# Gallagher's theorem and its projective obstruction: reading the flux from a spectrum

## Statement

All groups are finite and all representations complex. Let $N$ be normal in $G$, let $\gamma$ be an irrep of $N$ with matrices $D(n)$, and let $T$ be its inertia group, the set of $g\in G$ for which $n\mapsto D(gng^{-1})$ is equivalent to $D$.

1. If $\gamma$ extends to a representation $E$ of $T$, the irreps of $T$ over $\gamma$ are $E\otimes P$, with $P$ running over the irreps of $T/N$.
2. In general they are $W\otimes P$. Here $W$ is a projective representation of $T$ that equals $D$ on $N$, with factor system $\alpha$ defined on $T/N$, and $P$ runs over the projective irreps of $T/N$ with factor system $\alpha^{-1}$.
3. With $e_i=\dim P_i$, $\sum_i e_i^2=[T:N]$ in both cases.
4. If $T/N$ is cyclic, $\gamma$ extends.

**Magnetic translations.** Take a square lattice of $5\times5$ sites with periodic boundaries. A hop cycle counterclockwise around one cell has phase $\theta=2\pi p/5$, with $p\in\{0,1,2,3,4\}$. For a carrier of charge $Q$ the flux per cell is then $(p/5)h/Q$ modulo $h/Q$. The Hamiltonian is

$$H=\varepsilon_0-t\,(U+U^\dagger+V+V^\dagger),\qquad t>0,$$

$$U|m,n\rangle=|m+1,n\rangle,\qquad V|m,n\rangle=\zeta^m|m,n+1\rangle,\qquad \zeta=e^{i\theta}.$$

For $p\neq0$ every level has a degeneracy divisible by 5. If there are five levels $E_i$, each fivefold, then with $d_i=E_i-\bar E$ and $\mu_k=\frac15\sum_i d_i^k$,

$$\varepsilon_0=\bar E,\qquad t=\tfrac12\sqrt{\mu_2},\qquad \cos\theta=C\equiv\frac{2\mu_4}{\mu_2^2}-\frac72 .$$

For independent errors of standard deviation $s$ in the $E_i$, to first order,

$$s_{\varepsilon_0}=\frac{s}{\sqrt5},\qquad s_t=\frac{s}{2\sqrt5},\qquad s_C=\frac{8s}{\sqrt5\,\mu_2^2}\sqrt{\mu_6-\mu_3^2-\frac{\mu_4^2}{\mu_2}} .$$

## Problem

The following levels are made for this exercise and rounded to one decimal. Each has an independent standard uncertainty of 0.05 meV. Find $p$, $t$ and $\varepsilon_0$.

| Level | Energy (meV) | Degeneracy |
|---|---|---|
| 1 | -18.5 | 5 |
| 2 | -11.0 | 5 |
| 3 | 1.7 | 5 |
| 4 | 21.3 | 5 |
| 5 | 22.6 | 5 |

## Solution

**Degeneracy.** At $p=0$ the lowest level, $\varepsilon_0-4t$, is single. The fivefold lowest level therefore gives $p\neq0$, so the flux fraction has denominator $q=5$.

**Energies.** The moments give

- $\varepsilon_0$ = 3.22 meV, with standard uncertainty 0.022 meV;
- $t$ = 8.303 meV, with standard uncertainty 0.011 meV;
- $C$ = -0.8099, with standard uncertainty 0.0036.

**Flux.** The admissible values of $\cos\theta$ for $p\ne0$ are $\cos(2\pi/5)$ = 0.3090 and $\cos(4\pi/5)$ = -0.8090. The result lies 310 standard uncertainties from the first and 0.26 from the second. Equivalently, $5\arccos(C)/2\pi$ = 2.001, with standard uncertainty

$$s_p=\frac{5\,s_C}{2\pi\sqrt{1-C^2}},$$

which is 0.005. Hence $p=2$ or $p=3$.

These two cannot be separated by the levels: complex conjugation in the site basis turns $H$ at $p$ into $H$ at $5-p$ and keeps its real eigenvalues. The data fix the flux fraction as $\pm2/5$ modulo 1.

The cosine of the hop phase, $\cos\theta$, is plotted against $p$ for the $5\times5$ lattice, with points at the admissible nonzero integers and a horizontal line at the value $C$ = -0.8099 inferred from the levels. On the scale of the plot the line passes through the points at $p=2$ and $p=3$, which have equal height, and far below those at $p=1$ and $p=4$.

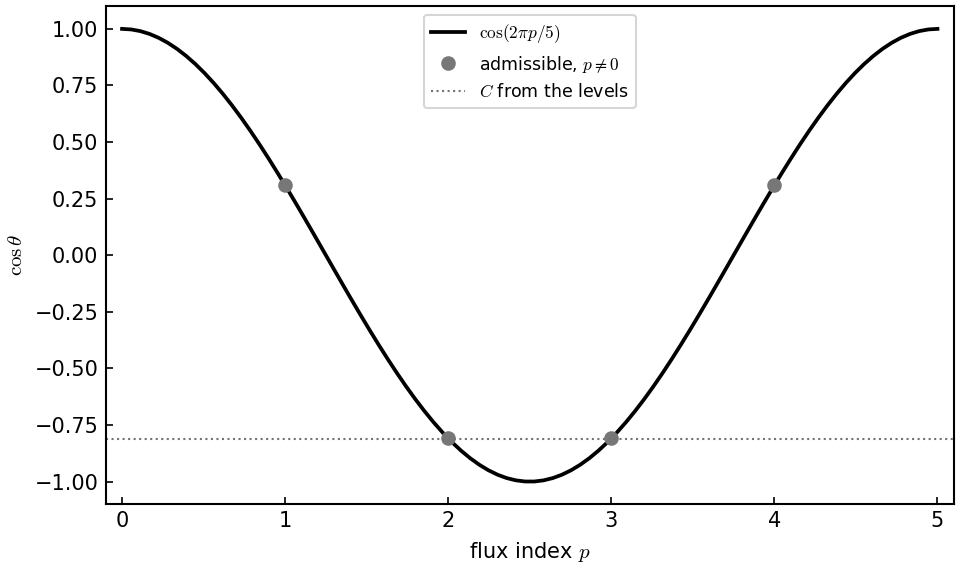

**Check.** With $p=2$ and the inferred $\varepsilon_0$ and $t$, the Hamiltonian has levels at -18.52, -11.02, 1.76, 21.28 and 22.59 meV. Each agrees with its datum within $2s$.

## Proof of the theorem

**The operators $W$.** For $t\in T$ there is an invertible $W(t)$ with $W(t)D(n)W(t)^{-1}=D(tnt^{-1})$, unique up to a factor by Schur's lemma. Choose it on coset representatives, with $W(1)=1$, and set $W(nt)=D(n)W(t)$. Schur's lemma also gives $W(s)W(t)=\alpha(s,t)W(st)$. Since $W(s)D(n)=D(sns^{-1})W(s)$, multiplying $s$ or $t$ by an element of $N$ leaves $\alpha$ unchanged, so $\alpha$ lives on $T/N$.

**The irreps.** Let $R$ be an irrep of $T$ over $\gamma$. By Clifford's theorem its restriction to $N$ can be written $D(n)\otimes 1_e$. The operator $(W(t)^{-1}\otimes1)R(t)$ commutes with all $D(n)\otimes1$, so it equals $1\otimes P(t)$. It is unchanged under $t\to nt$, and multiplying two such operators gives $P$ the factor system $\alpha^{-1}$. Conversely, each such $P$ makes $W\otimes P$ a representation. An operator commuting with $W\otimes P$ has the form $1\otimes B$ with $B$ commuting with $P$, so one is irreducible exactly when the other is. This proves item 2. If an extension $E$ exists, $W=E$ gives $\alpha=1$ and item 1.

**The sum.** By Frobenius reciprocity the representation of $T$ induced from $\gamma$ contains $R_i$ exactly $e_i$ times. Comparing dimensions, $[T:N]\dim\gamma=\sum_i e_i\,(e_i\dim\gamma)$, which is item 3.

**Cyclic quotient.** Let $uN$ generate $T/N$, of order $r$. Both $W(u)^r$ and $D(u^r)$ carry $D(n)$ into $D(u^rnu^{-r})$, so $W(u)^r=\lambda D(u^r)$. Rescaling $W(u)$ by an $r$-th root of $\lambda^{-1}$ makes $\lambda=1$. Then $E(nu^k)=D(n)W(u)^k$ is well defined and extends $\gamma$.

## Proof for the lattice

**Symmetry.** The magnetic translations

$$X|m,n\rangle=\zeta^n|m+1,n\rangle,\qquad Y|m,n\rangle=|m,n+1\rangle$$

commute with $U$ and $V$, hence with $H$, and satisfy $XY=\zeta YX$ and $X^5=Y^5=1$. They represent the group $G$ of order $5^3$ with generators $x,y,z$ of order 5, $z$ central and $xy=zyx$. Take $N=\langle z\rangle$ and $\gamma(z)=\zeta$. Since $N$ is central, $T=G$, and $T/N$ is a product of two cyclic groups of order 5.

**Obstruction.** An extension of the one-dimensional $\gamma$ would be a one-dimensional representation of $G$. It would send the commutator $z=xyx^{-1}y^{-1}$ to 1, so it exists for $p=0$ alone. There item 1 gives 25 irreps with $e=1$.

For $p\neq0$, let $v$ be an eigenvector of $X$ with eigenvalue $\xi$ in an irrep over $\gamma$. Then $Y^kv$ has eigenvalue $\xi\zeta^k$. These are five distinct values, so $e\geq5$. Item 3 gives $\sum_i e_i^2=25$, which leaves one irrep with $e=5$. Each eigenspace of $H$ is a sum of copies of it, so its dimension is divisible by 5.

**Moments.** Put $M=U+U^\dagger+V+V^\dagger$. A diagonal element of $M^k$ sums the phases of closed $k$-step walks. Walks of at most four steps cannot wind around a ring of five sites.

- For $k=1$ there are none, so the mean level is $\varepsilon_0$.
- For $k=2$ there are 4, each with phase 1, so $\mu_2=4t^2$.
- For $k=4$ there are $\binom42^2=36$. Eight encircle a cell, four in each sense, and contribute $8\cos\theta$. The other 28 retrace their edges and have phase 1, so $\mu_4=t^4(28+8\cos\theta)$.

Eliminating $t$ gives the formula for $C$. Since all five levels are equally degenerate, averages over the 25 states equal averages over the levels.

## Proof of the error formulas

Because $\bar E$ shifts by $\delta E_i/5$ when $E_i$ shifts by $\delta E_i$,

$$\frac{\partial\mu_k}{\partial E_i}=\frac k5\left(d_i^{k-1}-\mu_{k-1}\right),\qquad \mu_1=0 .$$

Therefore $\partial t/\partial E_i=d_i/(10\sqrt{\mu_2})$. The squares of these derivatives sum to $1/20$, which gives $s_t$. The derivatives of $\bar E$ are all $1/5$, which gives $s_{\varepsilon_0}$. Since $\sum_i d_i=0$, the errors of $\varepsilon_0$ and $t$ are uncorrelated to first order. For $C$,

$$\frac{\partial C}{\partial E_i}=\frac{8}{5\mu_2^2}\left(d_i^3-\mu_3-\frac{\mu_4}{\mu_2}d_i\right).$$

The squared brackets sum to $5(\mu_6-\mu_3^2-\mu_4^2/\mu_2)$. Multiplying by the squared prefactor and $s^2$, and taking the root, gives $s_C$.